# Anomalous velocity, valley Hall conductivity and orbital moment of a gapped Dirac cone

## Model and conventions

An electron of charge $-e$, with $e>0$, moves in the $xy$ plane under the Hamiltonian

$$H=\hbar v(\tau k_x\sigma_x+k_y\sigma_y)+\Delta\sigma_z=\mathbf d\cdot\boldsymbol\sigma,\qquad \mathbf d=(\tau\hbar vk_x,\ \hbar vk_y,\ \Delta).\tag{1}$$

The Pauli matrices act on two orbital components, called the pseudospin. The index $\tau=\pm1$ labels the two valleys, and $v$ and $\Delta$ are positive. The real spin does not enter (1), so each state occurs twice. Since $H^2=|\mathbf d|^2$, the band energies are

$$w=s\varepsilon,\qquad \varepsilon=|\mathbf d|=\sqrt{\Delta^2+\hbar^2v^2k^2},\tag{2}$$

with $s=+1$ for the conduction band and $s=-1$ for the valence band. The gap is $2\Delta$, the band-edge mass is $m^*=\Delta/v^2$, and the chemical potential $\mu$ is measured from midgap. The velocity operator and the group velocity are

$$\dot{\mathbf r}=\frac1\hbar\nabla_{\mathbf k}H=v(\tau\sigma_x,\ \sigma_y),\qquad \mathbf v_g=\frac1\hbar\nabla_{\mathbf k}w=\frac{\hbar v^2\mathbf k}{w}.\tag{3}$$

The Hall conductivity $\sigma_{xy}$ is defined by $J_x=\sigma_{xy}E_y$, where $\mathbf J$ is the charge current per unit length.

The Berry curvature is $\Omega=(\nabla_{\mathbf k}\times\mathbf A)_z$, with $\mathbf A=i\chi^\dagger\nabla_{\mathbf k}\chi$ and $\chi$ the normalised eigenspinor. For $k\neq0$, with $\theta$ the polar angle of $\mathbf k$,

$$\chi=\frac{1}{\sqrt{2w(w+\Delta)}}\begin{pmatrix}w+\Delta\\ \tau\hbar vk\,e^{i\tau\theta}\end{pmatrix},\qquad \mathbf A=-\frac\tau2\left(1-\frac\Delta w\right)\nabla_{\mathbf k}\theta .$$

The curl is $k^{-1}\,d/dk$ of the coefficient of $\nabla_{\mathbf k}\theta$. With $dw/dk=\hbar^2v^2k/w$ this gives

$$\Omega=-\frac{\tau\hbar^2v^2\Delta}{2w^3}=-s\tau\,\frac{\hbar^2v^2\Delta}{2(\Delta^2+\hbar^2v^2k^2)^{3/2}}.\tag{4}$$

## The result

To first order in a uniform in-plane field $\mathbf E$, an electron in one band moves with velocity $\mathbf v_g+\mathbf u$, where the **anomalous velocity** is

$$\mathbf u=\frac e\hbar\,\mathbf E\times\Omega\hat{\mathbf z}=-\frac{\tau e\hbar v^2\Delta}{2w^3}\,(E_y,\ -E_x).\tag{5}$$

At zero temperature and without scattering, the **Hall conductivity** per valley and spin is

$$\sigma_{xy}=-\tau\,\frac{e^2}{2h}\,\min\!\left(1,\frac{\Delta}{|\mu|}\right).\tag{6}$$

The **orbital magnetic moment** points along $z$ and is the same in both bands:

$$m_z=-\frac{\tau e\hbar v^2\Delta}{2w^2}.\tag{7}$$

At the band edges its magnitude is $e\hbar v^2/2\Delta=e\hbar/2m^*$, the Bohr magneton $\mu_B$ with the electron mass $m_e$ replaced by $m^*$.

All three quantities change sign with $\tau$. When both valleys have the same $\mu$, their charge Hall currents therefore cancel. The valley Hall conductivity $\sigma^{\rm v}_{xy}$ is defined as the conductivity of the valley $\tau=+1$ minus that of the valley $\tau=-1$, summed over spin, and equals $-(2e^2/h)\min(1,\Delta/|\mu|)$.

For a model of monolayer MoS$_2$ we take a given gap of 1.66 eV and an assumed velocity $v$ of 5 × 10⁵ m/s. The values below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Half gap | $\Delta$ | 0.830 eV |
| Band-edge mass | $\Delta/v^2$ | 0.584 $m_e$ |
| Band-edge curvature, magnitude | $\hbar^2v^2/2\Delta^2$ | 7.86 Å$^2$ |
| Band-edge moment, magnitude | $e\hbar v^2/2\Delta$ | 1.71 $\mu_B$ |
| Band-edge anomalous speed at 10⁴ V/cm | $eE\hbar v^2/2\Delta^2$ | 119 m/s |

An electron density $n_e$ of 10¹³ cm$^{-2}$, shared by two valleys and two spins, has $k_F=\sqrt{\pi n_e}$. By (2) the chemical potential is then 0.850 eV, and $\sigma^{\rm v}_{xy}$ is −1.95 $e^2/h$, compared with $-2e^2/h$ for $\mu$ in the gap.

The plot below shows $\sigma^{\rm v}_{xy}$ against $\mu$ at zero temperature for $\Delta$ = 0.830 eV, together with the contributions of the two bands, which follow from (10) in route A. The valence band alone gives the plateau at $-2e^2/h$ in the gap and the decline in magnitude as it empties for $\mu<-\Delta$. For $\mu>\Delta$ the conduction band adds a contribution of the opposite sign, so the total is even in $\mu$ and falls off as $\Delta/|\mu|$ on both sides of the gap.

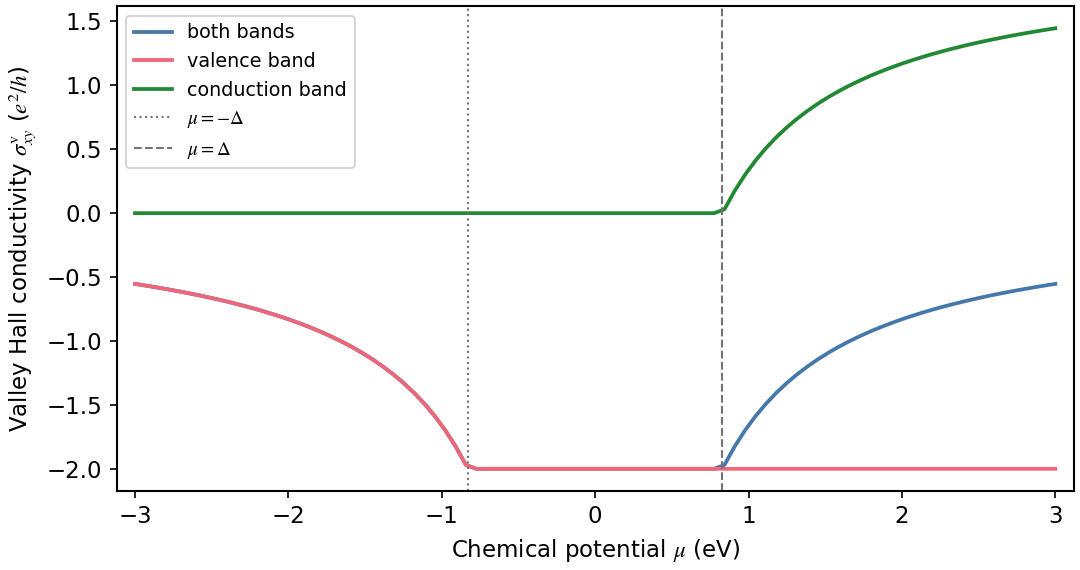

## Route A: precession of the pseudospin

This route follows a plane wave in time and treats its pseudospin as a classical unit vector.

### Equation of motion

Represent the field by the vector potential $-\mathbf Et$. Translation invariance is preserved, so a plane wave stays a plane wave, and the wave vector in (1) changes according to $\hbar\dot{\mathbf k}=-e\mathbf E$. The vector $\mathbf d$ then moves at the constant rate

$$\dot{\mathbf d}=-ev\,(\tau E_x,\ E_y,\ 0).$$

The commutator $[\sigma_x,\sigma_y]=2i\sigma_z$ and its cyclic partners give the Heisenberg equation

$$\dot{\boldsymbol\sigma}=\frac i\hbar[H,\boldsymbol\sigma]=\frac2\hbar\,\mathbf d\times\boldsymbol\sigma.\tag{8}$$

This equation is linear in $\boldsymbol\sigma$, so the expectation value $\mathbf n=\langle\boldsymbol\sigma\rangle$ obeys $\dot{\mathbf n}=(2/\hbar)\,\mathbf d\times\mathbf n$. It describes a classical spin precessing about $\mathbf d$ at the angular frequency $2\varepsilon/\hbar$. By (3) the mean velocity is $v(\tau n_x,n_y)$, so finding the velocity reduces to finding $\mathbf n$.

### Anomalous velocity

Without a field, an electron in band $s$ has $\mathbf n=s\hat{\mathbf d}$, where $\hat{\mathbf d}=\mathbf d/\varepsilon$. A spin parallel to $\mathbf d$ feels no torque. To follow a turning $\hat{\mathbf d}$ it must therefore tilt away from that axis. Write

$$\mathbf n=s\hat{\mathbf d}+\mathbf n_1,$$

with $\mathbf n_1$ of first order in $E$. The condition $|\mathbf n|=1$ makes $\mathbf n_1$ perpendicular to $\hat{\mathbf d}$ at this order.

We take the solution without free precession, in which $\mathbf n_1$ depends on time through $\mathbf k(t)$. Each time derivative then brings a factor of $E$, so $\dot{\mathbf n}_1$ is of second order. The first-order terms of the precession equation are

$$s\,\frac{d\hat{\mathbf d}}{dt}=\frac{2\varepsilon}{\hbar}\,\hat{\mathbf d}\times\mathbf n_1 .$$

Take the cross product of $\hat{\mathbf d}$ with both sides. Using $\hat{\mathbf d}\times(\hat{\mathbf d}\times\mathbf n_1)=-\mathbf n_1$ and $\hat{\mathbf d}\times d\hat{\mathbf d}/dt=\mathbf d\times\dot{\mathbf d}/\varepsilon^2$, we obtain

$$\mathbf n_1=-\frac{s\hbar}{2\varepsilon^3}\,\mathbf d\times\dot{\mathbf d}=-\frac{se\hbar v}{2\varepsilon^3}\Big(\Delta E_y,\ -\tau\Delta E_x,\ -\tau\hbar v(k_xE_y-k_yE_x)\Big).\tag{9}$$

The part $s\hat{\mathbf d}$ of $\mathbf n$ gives the velocity $s\hbar v^2\mathbf k/\varepsilon$, which is $\mathbf v_g$. The tilt adds

$$\mathbf u=v(\tau n_{1x},\ n_{1y})=-\frac{s\tau e\hbar v^2\Delta}{2\varepsilon^3}\,(E_y,\ -E_x).$$

Since $s/\varepsilon^3=1/w^3$ and $\mathbf E\times\hat{\mathbf z}=(E_y,-E_x)$, this is (5). The coefficient produced by the precession equals the curvature (4), which was not used in the calculation.

### Hall conductivity

Let $\mathbf E$ point along $y$, and let the states with $w<\mu$ be occupied at $t=0$. The field shifts the occupied region along $k_y$ and leaves it symmetric under $k_x\to-k_x$. The group velocity therefore contributes nothing to $J_x$. The anomalous velocity is already of first order in $E$, so it is summed over the unshifted region:

$$\sigma_{xy}=-\frac{e}{E_y}\int_{w<\mu}\frac{d^2k}{(2\pi)^2}\,u_x=-\frac{e^2}{\hbar}\int_{w<\mu}\frac{d^2k}{(2\pi)^2}\,\Omega .$$

From (2), $\hbar^2v^2k\,dk=\varepsilon\,d\varepsilon$. An occupied ring $\varepsilon_1<\varepsilon<\varepsilon_2$ of band $s$ thus contributes

$$s\tau\,\frac{e^2\Delta}{4\pi\hbar}\int_{\varepsilon_1}^{\varepsilon_2}\frac{d\varepsilon}{\varepsilon^2}=s\tau\,\frac{e^2}{2h}\left(\frac{\Delta}{\varepsilon_1}-\frac{\Delta}{\varepsilon_2}\right).\tag{10}$$

There are three cases.

- For $|\mu|\le\Delta$ the valence band is full. With $s=-1$, $\varepsilon_1=\Delta$ and $\varepsilon_2\to\infty$, the result is $-\tau e^2/2h$.
- For $\mu<-\Delta$ the occupied valence states begin at $\varepsilon_1=|\mu|$, which gives $-\tau(e^2/2h)\Delta/|\mu|$.
- For $\mu>\Delta$ the conduction band adds $\tau(e^2/2h)(1-\Delta/\mu)$ to the value of the full valence band, and the sum is $-\tau(e^2/2h)\Delta/\mu$.

Together the three cases give (6).

### Orbital moment

Set $E=0$, so that $\mathbf d$ is constant, and split the pseudospin operator as

$$\boldsymbol\sigma=\hat{\mathbf d}\,(\hat{\mathbf d}\cdot\boldsymbol\sigma)+\boldsymbol\sigma_\perp .$$

The first part commutes with $H$ and gives the group velocity. The second part connects the two bands and precesses. Because $\mathbf d\times(\mathbf d\times\boldsymbol\sigma)=-\varepsilon^2\boldsymbol\sigma_\perp$, equation (8) shows that $\boldsymbol\sigma_\perp$ is a time derivative:

$$\boldsymbol\sigma_\perp=\dot{\boldsymbol\eta},\qquad \boldsymbol\eta=-\frac{\hbar}{2\varepsilon^2}\,\mathbf d\times\boldsymbol\sigma .$$

The operator $\boldsymbol\xi=v(\tau\eta_x,\eta_y)$ is therefore an interband operator whose time derivative is the interband velocity. An interband matrix element of $\mathbf r$ equals that of $\dot{\mathbf r}$ divided by $\pm2i\varepsilon/\hbar$, which is not zero. Hence $\boldsymbol\xi$ is the interband part of the position, and $\mathbf r=\mathbf R+\boldsymbol\xi$ with $\mathbf R$ acting within each band.

A wave packet made from one band, narrow in $\mathbf k$ and centred at $\mathbf r_c$, has the magnetic moment $-(e/2)\langle(\mathbf r-\mathbf r_c)\times\dot{\mathbf r}\rangle$. Products of one intraband and one interband factor have zero expectation value in such a packet, so two terms remain. The term $(\mathbf R-\mathbf r_c)\times\dot{\mathbf R}$ is the circulation of the envelope and depends on how the packet is built. The term $\boldsymbol\xi\times\dot{\boldsymbol\xi}$ is fixed by $\mathbf k$, and it defines the orbital moment of the band state.

To evaluate it, choose a right-handed orthonormal frame $\mathbf e_1,\mathbf e_2,\hat{\mathbf d}$, and let $\sigma_1,\sigma_2$ be the components of $\boldsymbol\sigma$ along the first two axes. Then

$$\boldsymbol\sigma_\perp=\sigma_1\mathbf e_1+\sigma_2\mathbf e_2,\qquad \boldsymbol\eta=\frac{\hbar}{2\varepsilon}(\sigma_2\mathbf e_1-\sigma_1\mathbf e_2),$$

$$\boldsymbol\eta\times\boldsymbol\sigma_\perp=\frac{\hbar}{2\varepsilon}(\sigma_1^2+\sigma_2^2)\,\hat{\mathbf d}=\frac\hbar\varepsilon\,\hat{\mathbf d}.$$

This is a multiple of the unit matrix, so it has the same value in both bands. The $z$ component of $\hat{\mathbf d}$ is $\Delta/\varepsilon$, and therefore

$$m_z=-\frac e2\,(\boldsymbol\xi\times\dot{\boldsymbol\xi})_z=-\frac e2\,\tau v^2\,\frac{\hbar\Delta}{\varepsilon^2},$$

which is (7).

## Route B: decomposition of the stationary current

This route works in real space at fixed energy. It splits the current of a stationary solution of the Dirac equation into a convective part, a Hall part and the current of a moment density. It uses no step of route A.

### Equations for the local densities

Rotating $\mathbf k$ by an angle $\vartheta$ is equivalent to transforming (1) with the unitary matrix $\exp(-i\tau\vartheta\sigma_z/2)$. The model is thus isotropic, and we may put the field along $y$. Represent it by the potential energy $eEy$.

A stationary state of total energy $W$ has the form $\psi=e^{ik_xx}\phi(y)$. Define the local band energy $w(y)=W-eEy$ and the constant $a=\tau\hbar vk_x$. With a prime for $d/dy$, the Dirac equation is

$$\left(a\sigma_x-i\hbar v\sigma_y\frac{d}{dy}+\Delta\sigma_z\right)\phi=w\phi .$$

Multiplying by $\sigma_y$ and solving for the derivative gives

$$\hbar v\,\phi'=K\phi,\qquad K=iw\sigma_y-a\sigma_z+\Delta\sigma_x .$$

Introduce the probability density $\rho=\phi^\dagger\phi$ and the pseudospin densities $S_i=\phi^\dagger\sigma_i\phi$. By (3) the particle current has the components $j_x=\tau vS_x$ and $j_y=vS_y$. For any constant matrix $O$,

$$\hbar v\,(\phi^\dagger O\phi)'=\phi^\dagger(K^\dagger O+OK)\phi .$$

The choice $O=\sigma_y$ gives $S_y'=0$, so $j_y$ is independent of $y$. The choices $O=\sigma_z$ and $O=\sigma_x$ give $\hbar vS_z'=2(wS_x-a\rho)$ and $\hbar vS_x'=2(\Delta\rho-wS_z)$. Rearranged, these are

$$S_x=\frac{a\rho}{w}+\frac{\hbar v}{2w}S_z',\qquad S_z=\frac{\Delta\rho}{w}-\frac{\hbar v}{2w}S_x'.\tag{11}$$

Substituting the second equation into the first and multiplying by $\tau v$ yields

$$j_x=\frac{\hbar v^2k_x}{w}\,\rho+\frac{\tau\hbar v^2\Delta}{2w}\left(\frac\rho w\right)'-\frac{\hbar^2v^2}{4w}\left(\frac{j_x'}{w}\right)'.\tag{12}$$

No approximation has been made up to this point. The three terms contain zero, one and two derivatives. We now take states whose densities vary slowly on the length $\hbar v/|w|$ and keep terms through first order in derivatives, which drops the last term. The first term is the convective current $\rho v_{g,x}$.

### Orbital moment

First set $E=0$, so that $w$ is constant. A superposition of the waves $k_y$ and $-k_y$ with $\hbar v|k_y|\ll|w|$ is a stationary state with a slowly modulated density. According to (12), its charge current is

$$J_x=-ej_x=-e\rho v_{g,x}+\frac{d}{dy}\left(-\frac{\tau e\hbar v^2\Delta}{2w^2}\,\rho\right).$$

A sheet with magnetic moment $M$ per unit area carries the current $\nabla\times(M\hat{\mathbf z})$, whose $x$ component is $dM/dy$. The second term has this form with $M=m_z\rho$, where the moment per electron is

$$m_z=-\frac{\tau e\hbar v^2\Delta}{2w^2}.$$

Since $k_x$ is arbitrary and the model is isotropic, this holds throughout both bands. It is (7).

### Anomalous velocity

Now restore the field, so that $w'=-eE$. The moment density is $m_z\rho$, with $m_z$ taken at the local energy $w(y)$. A correction to $m_z$ proportional to $E$ would enter the current at second order in derivatives and is dropped. The product rule gives

$$\frac1w\left(\frac\rho w\right)'=\left(\frac{\rho}{w^2}\right)'+\frac{\rho\,w'}{w^3}=\left(\frac{\rho}{w^2}\right)'-\frac{eE\rho}{w^3}.$$

Equation (12) becomes

$$J_x=-e\rho\,(v_{g,x}+u_x)+(m_z\rho)',\qquad u_x=-\frac{\tau e\hbar v^2\Delta}{2w^3}\,E.\tag{13}$$

After the current of the moment density has been separated, the electron is left with the extra velocity $u_x$, which is the $x$ component of (5).

The $y$ component follows from the density of a running wave. To first order, (11) reads

$$S_x=a\,\frac\rho w+\frac{\hbar v\Delta}{2w}\left(\frac\rho w\right)',\qquad S_z=\Delta\,\frac\rho w-\frac{\hbar va}{2w}\left(\frac\rho w\right)'.$$

The cross terms cancel in $S_x^2+S_z^2$, which equals $(a^2+\Delta^2)\rho^2/w^2$ through first order. Every two-component spinor satisfies $\rho^2=S_x^2+S_y^2+S_z^2$. Solving for $\rho$ gives

$$\rho=\frac{|j_y|\,|w|}{vq},\qquad q=\sqrt{w^2-\Delta^2-a^2}=\hbar v|k_y|,\tag{14}$$

where $k_y$ is the local wave number. Thus $|j_y|/\rho=vq/|w|$ is the group speed along $y$, with no first-order correction. The extra velocity is perpendicular to the field, and isotropy extends (13) to the vector form (5).

### Hall conductivity

Normalise the running waves as in a constant potential. For given $k_x$ and direction of travel, the states in an interval $dW$ carry the flux $|v_{g,y}|\,dk_y/2\pi=dW/2\pi\hbar$. Because $j_y$ is independent of $y$, this normalisation holds at every point. Summing (14) over $k_x$ and over the two directions gives the local density of states per valley and spin,

$$g(w)=\frac{2}{2\pi\hbar}\int\frac{dk_x}{2\pi}\,\frac{|w|}{v\sqrt{w^2-\Delta^2-\hbar^2v^2k_x^2}}=\frac{|w|}{2\pi\hbar^2v^2}\qquad(|w|>\Delta).$$

The integral runs over the range in which the root is real, and $g=0$ in the gap.

Fill all states up to a total energy $W_F$, so that the local chemical potential is $\mu=W_F-eEy$. The density (14) is even in $k_x$ and $v_{g,x}$ is odd, so the convective term of (13) sums to zero. What remains is

$$J_x=\sigma_{xy}E+\frac{dM}{dy},\qquad M=\int^{\mu}g\,m_z\,dw,\tag{15}$$

where the Hall conductivity is the coefficient supplied by $u_x$:

$$\sigma_{xy}=-\frac eE\int_{-\infty}^{\mu}g\,u_x\,dw=\tau\,\frac{e^2}{2h}\,\Delta\int_{w<\mu,\ |w|>\Delta}\frac{|w|}{w^3}\,dw .$$

The last integral is $-1/|\mu|$ for $\mu<-\Delta$ and $-1/\Delta$ in the gap. For $\mu>\Delta$ it is $-1/\Delta+(1/\Delta-1/\mu)=-1/\mu$. These values reproduce (6).

## What each route assumes

### Premises of both routes

- The electrons are independent and obey (1), with no scattering, no coupling between the valleys and no term that acts on the real spin.
- The field is static and uniform, the response is taken to first order in it, and there is no applied magnetic field.
- The occupation in (6) is that of zero temperature. Equations (5) and (7) describe single states and do not depend on the occupation.
- The cone extends to infinite $k$. If the valence band is cut off at $\varepsilon=\Lambda$, with $\Lambda$ above both $\Delta$ and $|\mu|$, equation (10) shows that $\Delta/\Lambda$ is subtracted from the factor $\min(1,\Delta/|\mu|)$. The value $e^2/2h$ belongs to the limit $\Lambda\to\infty$.

### Premises of route A

**The pseudospin follows adiabatically.** The tilt must be small and the state must contain no free precession. Since $|\dot{\mathbf d}|=evE$, equation (9) bounds the tilt by

$$|\mathbf n_1|\le\frac{e\hbar vE}{2\varepsilon^2}\le\frac{E}{E_0},\qquad E_0=\frac{2\Delta^2}{e\hbar v}.$$

The single condition $E\ll E_0$ therefore makes the tilt small at every $\mathbf k$, including the band edges. In the model $E_0$ is 4.19 V/nm, and at 10⁴ V/cm the tilt is at most 2.39 × 10⁻⁴ rad.

**The filling is uniform in space.** The field displaces the occupied states in $\mathbf k$ and leaves the moment density uniform, so that this density carries no current.

**The moment is defined by a wave packet.** The packet lies in one band and is narrow in $\mathbf k$, and the circulation of its envelope is not counted in $m_z$.

### Premises of route B

**The densities vary slowly.** The local energy must change little over the length $\hbar v/|w|$, which means $e\hbar vE\ll w^2$ and follows from $E\ll E_0$. A running wave must in addition change little over its own wavelength, $|\rho'/\rho|\ll|k_y|$. Differentiating (14) turns this into

$$\frac{e\hbar vE\,(\Delta^2+a^2)}{|w|\,q^3}\ll1 .$$

For $k_x=0$ and $|w|=\Delta+\delta$ with $\delta\ll\Delta$, we have $q^2\approx2\Delta\delta$, and the condition becomes

$$\delta\gg\delta_0=\frac\Delta2\left(\frac{2E}{E_0}\right)^{2/3}.$$

In the model at 10⁴ V/cm, $\delta_0$ is 2.54 meV.

**The sum over states is continued to the turning points.** The condition above excludes the neighbourhood of $q=0$. Route B assumes that (13) and (14) may be integrated up to these points, where the singularity of $1/q$ is integrable.

**The Hall current is what remains after the current of the moment density is removed.** In (15) the local chemical potential varies with $y$, so that $dM/dy=-eE\,g(\mu)\,m_z(\mu)$. The lower limit of the integral for $M$ adds nothing to this derivative, because $g\,m_z\to0$ as $w\to-\infty$. For $\mu$ in the gap, $g(\mu)=0$ and the whole current is the Hall current. For $|\mu|>\Delta$,

$$\frac{dM}{dy}=\tau\,\frac{e^2}{2h}\,\frac{\Delta}{|\mu|}\,E=-\sigma_{xy}E,$$

and the two terms of (15) cancel in the equilibrium state used by route B. For a partly filled band, route B therefore obtains (6) through the separation of the two terms, which is fixed by the zero-field moment (7). In the uniformly filled state of route A, (6) gives the whole transverse current.